\textbf{Question: How does the charge in an independent double-gate film scale, and where do its regimes meet?}

I have an undoped IGZO film with an Al$_2$O$_3$ gate dielectric on one face and a thicker SiO$_2$ one on the other. Its core equations couple two gate terms through an invariant $s^2$ that can change sign. Which dimensionless groups matter, what are the limits with their first corrections, and at what voltages do they cross over?

\textbf{Answer}

\textbf{Model and coupling.} Take a trap-free film with Boltzmann electrons, no holes, and a quasi-Fermi potential $V$ constant across its thickness $t$. Let $q>0$ be the elementary charge, $v_t=k_BT/q$, $x=\psi/v_t$, $v=V/v_t$, and $u\in[0,1]$ the position in units of $t$, counted from gate 1. The density $n_i$ is that at $\psi=V$. Gate potentials $x_{gi}$ are measured from flat band. With $C_f=\varepsilon/t$, $k_i=C_{ox,i}/C_f$ and $a_i=k_i(x_{gi}-x_i)$, where $x_i$ is the potential at face $i$, Poisson's equation and Gauss's law give
\begin{equation}
x''=\frac{A_0}{2}e^{x-v},\quad A_0=\frac{2qn_it^2}{\varepsilon v_t},\quad x'(0)=-a_1,\quad x'(1)=a_2 .
\end{equation}
Multiplying by $2x'$ and integrating shows that $s^2=x'^2-A_0e^{x-v}$ is constant. Hence $y=x'$ obeys $y'=(y^2-s^2)/2$. For $s^2>0$ its solution is $y=-s\coth(su/2+c)$. Eliminating $c$ between the two faces with the addition theorem for $\coth$ gives
\begin{equation}
\begin{aligned}
a_i^2-A_0e^{x_i-v}&=s^2\quad(i=1,2),\\
s^2+a_1a_2+s\coth(s/2)\,(a_1+a_2)&=0 .
\end{aligned}
\end{equation}
For $s^2=-\sigma^2<0$, $y=\sigma\tan(\sigma u/2-\theta_1)$, so $a_i=\sigma\tan\theta_i$ with $\theta_1+\theta_2=\sigma/2$ and $0<\sigma<2\pi$. This is the same coupling with $s\coth(s/2)=\sigma\cot(\sigma/2)$. Integrating $x''$ gives the electron sheet density
\begin{equation}
N_s=\frac{C_fv_t}{q}\,Q,\qquad Q=a_1+a_2 .
\end{equation}

\textbf{Dimensional analysis.} Since $x_i=x_{gi}-a_i/k_i$, the face equations become
\begin{equation}
a_i^2-s^2=e^{G_i-a_i/k_i},\qquad G_i=x_{gi}-v+\ln A_0 .
\end{equation}
So $Q$ depends on four groups: $k_1,k_2,G_1,G_2$. Changing $n_i$ shifts both gate voltages equally. At fixed insulators, $k_i\propto t$ and $A_0\propto t^2$.

\textbf{1. Few electrons, unequal gates.} As $Q\to0$ the potential becomes linear, with drop $d=x_1-x_2$:
\begin{equation}
\begin{aligned}
d&=\kappa(x_{g1}-x_{g2}),\quad \kappa=\frac{1}{1+1/k_1+1/k_2},\\
Q&\simeq\frac{A_0}{2}e^{x_1-v}\,\frac{1-e^{-d}}{d} .
\end{aligned}
\end{equation}
The mean electron position is $p=1/d-1/(e^d-1)$. Differentiating $\ln Q$ gives the gate efficiencies
\begin{equation}
\frac{\partial\ln Q}{\partial x_{g1}}=\kappa\left(\frac1{k_2}+1-p\right),\qquad
\frac{\partial\ln Q}{\partial x_{g2}}=\kappa\left(\frac1{k_1}+p\right).
\end{equation}
For small $|d|$, $p\simeq1/2-d/12$. For large positive $d$, $p\simeq1/d$; for large negative $d$, $p\simeq1-1/|d|$. The leading terms $1/2$ and $1/d$ meet at $d=2$, a drop of $2v_t$ across the film.

\textbf{2. Few electrons, equal gates: charge feedback.} Put $x_{g1}=x_{g2}=x_g$ and $\rho=(A_0/2)e^{x_g-v}$. With $s\coth(s/2)=2+s^2/6+O(s^4)$, the coupling gives $s^2=-2Q-a_1a_2+Q^2/3+O(Q^3)$. The face equations then read
\begin{equation}
2Q+a_iQ-\frac{Q^2}{3}=2\rho\left(1-\frac{a_i}{k_i}\right)+O(Q^3).
\end{equation}
Their difference gives $a_1(1+2/k_1)=a_2(1+2/k_2)$ to leading order, and therefore
\begin{equation}
Q=\rho(1-\lambda\rho+\dots),\quad
\lambda=\frac{(1+k_1/2)(1+k_2/2)}{k_1+k_2+k_1k_2}-\frac16 .
\end{equation}
The correction equals the leading term at $\rho=1/\lambda$, which I take as the onset of feedback. When both $k_i$ are scaled together,
\begin{equation}
\begin{aligned}
\lambda&\simeq\frac1{k_1+k_2}+\frac13-\frac{k_1k_2}{(k_1+k_2)^2}&&(k_i\to0),\\
\lambda&\simeq\frac1{12}+\frac14\left(\frac1{k_1}+\frac1{k_2}\right)&&(k_i\to\infty).
\end{aligned}
\end{equation}
The first limit is set by the insulators, the second by the film. Their leading terms meet at $k_1+k_2=12$, or $t_\times=12\varepsilon/(C_{ox,1}+C_{ox,2})$.

\textbf{3. One weak gate.} If $k_2\to0$ at fixed $q_2=x_{g2}-x_2$ and fixed $\sigma<\pi$, expanding the coupling in $a_2=k_2q_2$ gives
\begin{equation}
a_1=\sigma\tan\frac{\sigma}{2}-k_2q_2\sec^2\frac{\sigma}{2}+O(k_2^2).
\end{equation}
The two terms are equal at $k_2q_2=(\sigma/2)\sin\sigma$. In the opposite limit, $k_2\to\infty$ at fixed $a_2$, the face is pinned: $x_2=x_{g2}-a_2/k_2\to x_{g2}$.

\textbf{4. Both gates strongly on.} For $a_1,a_2\to\infty$, write $\sigma=2\pi-\delta$. The coupling gives $\delta\simeq4\pi(1/a_1+1/a_2)$, so
\begin{equation}
s^2\simeq-4\pi^2\left[1-4\left(\frac1{a_1}+\frac1{a_2}\right)\right].
\end{equation}
The invariant saturates and the faces decouple. Each obeys $a_i/k_i+\ln(a_i^2+4\pi^2)\simeq G_i$, with the solution
\begin{equation}
a_i\simeq\bar a_i-\frac{4\pi^2k_i}{\bar a_i(\bar a_i+2k_i)},\quad
\bar a_i=2k_iW\!\left(\frac{e^{G_i/2}}{2k_i}\right),
\end{equation}
where $W$ is the Lambert function. The terms in the logarithm are equal at $a_i=2\pi$. On the leading curve $\bar a_i$ this marks
\begin{equation}
V_{\times i}=v_t\left[\frac{2\pi}{k_i}+2\ln(2\pi)-\ln A_0\right]\qquad(V=0).
\end{equation}

\textbf{5. Gate 1 on, gate 2 repelling.} For fixed $Q>0$, $s^2+Q\,s\coth(s/2)$ increases with $s^2$ and equals $2Q$ at $s=0$. Thus $s^2$ changes sign at $a_1a_2+2(a_1+a_2)=0$, and is negative when the left side is positive. At the sign change $a_1=\bar a_1$ exactly, and $a_2=-2a_1/(a_1+2)$. For large $s$, $\coth(s/2)\simeq1+2e^{-s}$ turns the coupling into
\begin{equation}
a_2\simeq-s-2se^{-s}\,\frac{a_1-s}{a_1+s}.
\end{equation}
Face 2 then carries an exponentially small electron density. The limits $2$ and $s$ of $s\coth(s/2)$ meet at $s=2$.

\textbf{Numbers.} I use a model of your stack at 300 K: film 20 nm, first insulator 20 nm, second 100 nm. Assumed relative permittivities are 10, 9 and 4 in that order, and the assumed $n_i$ is 10¹⁰ cm$^{-3}$. All results below belong to this model, with $V=0$. They start from $k_1=$ 0.900, $k_2=$ 0.0800, $A_0=$ 5.60 × 10⁻⁷ and a density unit $C_fv_t/q$ of 7.14 × 10¹⁰ cm$^{-2}$.

In regime 1, the electron position sets the gate-1 swing and the shift $-\partial V_{g1}/\partial V_{g2}$ at fixed charge:

\begin{tabular}{lll}
$p$ & swing (mV/decade) & shift ratio\\
0 (at gate 1) & 64.4 & 0.0823\\
1/2 (uniform) & 66.9 & 0.124\\
1 (at gate 2) & 69.6 & 0.169
\end{tabular}

The crossovers are:

\begin{tabular}{ll}
feedback begins, equal gates & 0.384 V\\
$V_{\times1}$ & 0.648 V\\
$V_{\times2}$ & 2.50 V\\
$s^2=0$, with $V_{g1}=$ 0.6 V & $V_{g2}=$ −0.0717 V\\
$s=2$, with $V_{g1}=$ 0.6 V & $V_{g2}=$ −0.354 V
\end{tabular}

The thickness crossover is $t_\times=$ 245 nm, so this film is on the insulator-controlled side.

The common gate voltage $V_{g1}=V_{g2}$ is varied here at $V=0$, with the film held at 20 nm, the insulators at 20 nm and 100 nm, and the temperature at 300 K. The sheet density from the full equations first follows the exponential $Q=\rho$, then bends away around the onset of feedback. It approaches the leading strong-gate result $\bar a_1+\bar a_2$ and lies close to it at $V_{\times1}$.

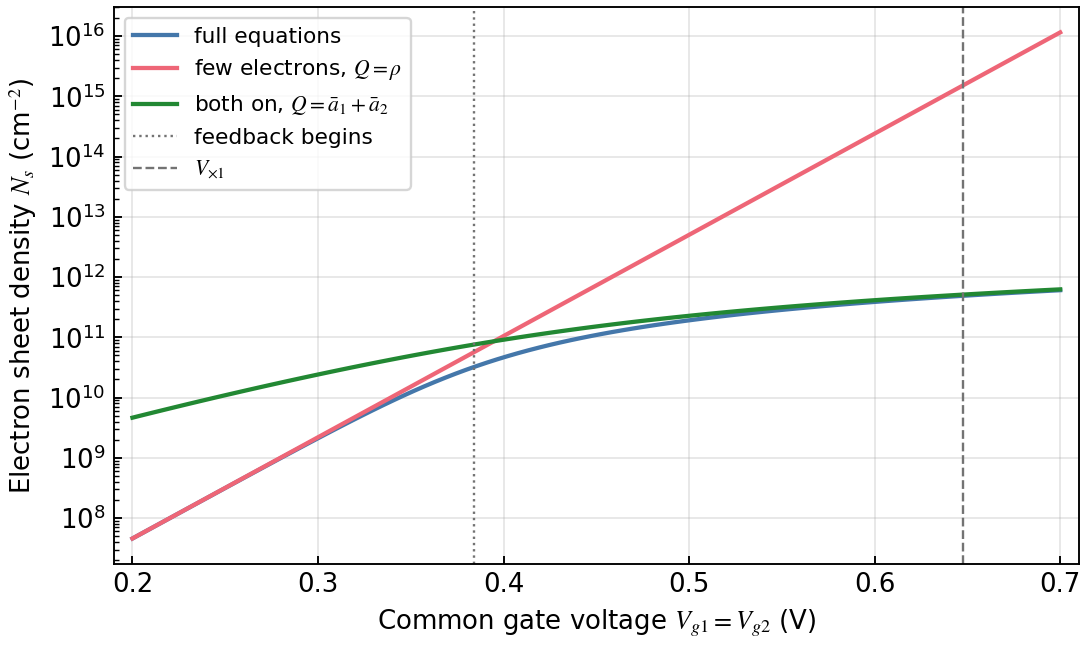

With both gates at 0.6 V, the full equations give $\sigma=$ 2.58, $a_1=$ 4.86 and $a_2=$ 0.550, hence $N_s=$ 3.87 × 10¹¹ cm$^{-2}$. This point lies between the onset of feedback and $V_{\times1}$. The density at face 1 is 5.41 × 10¹⁷ cm$^{-3}$. For a parabolic band with an assumed effective density of states of 5 × 10¹⁸ cm$^{-3}$, Fermi--Dirac statistics would lower it at the same potential by 3.6 percent.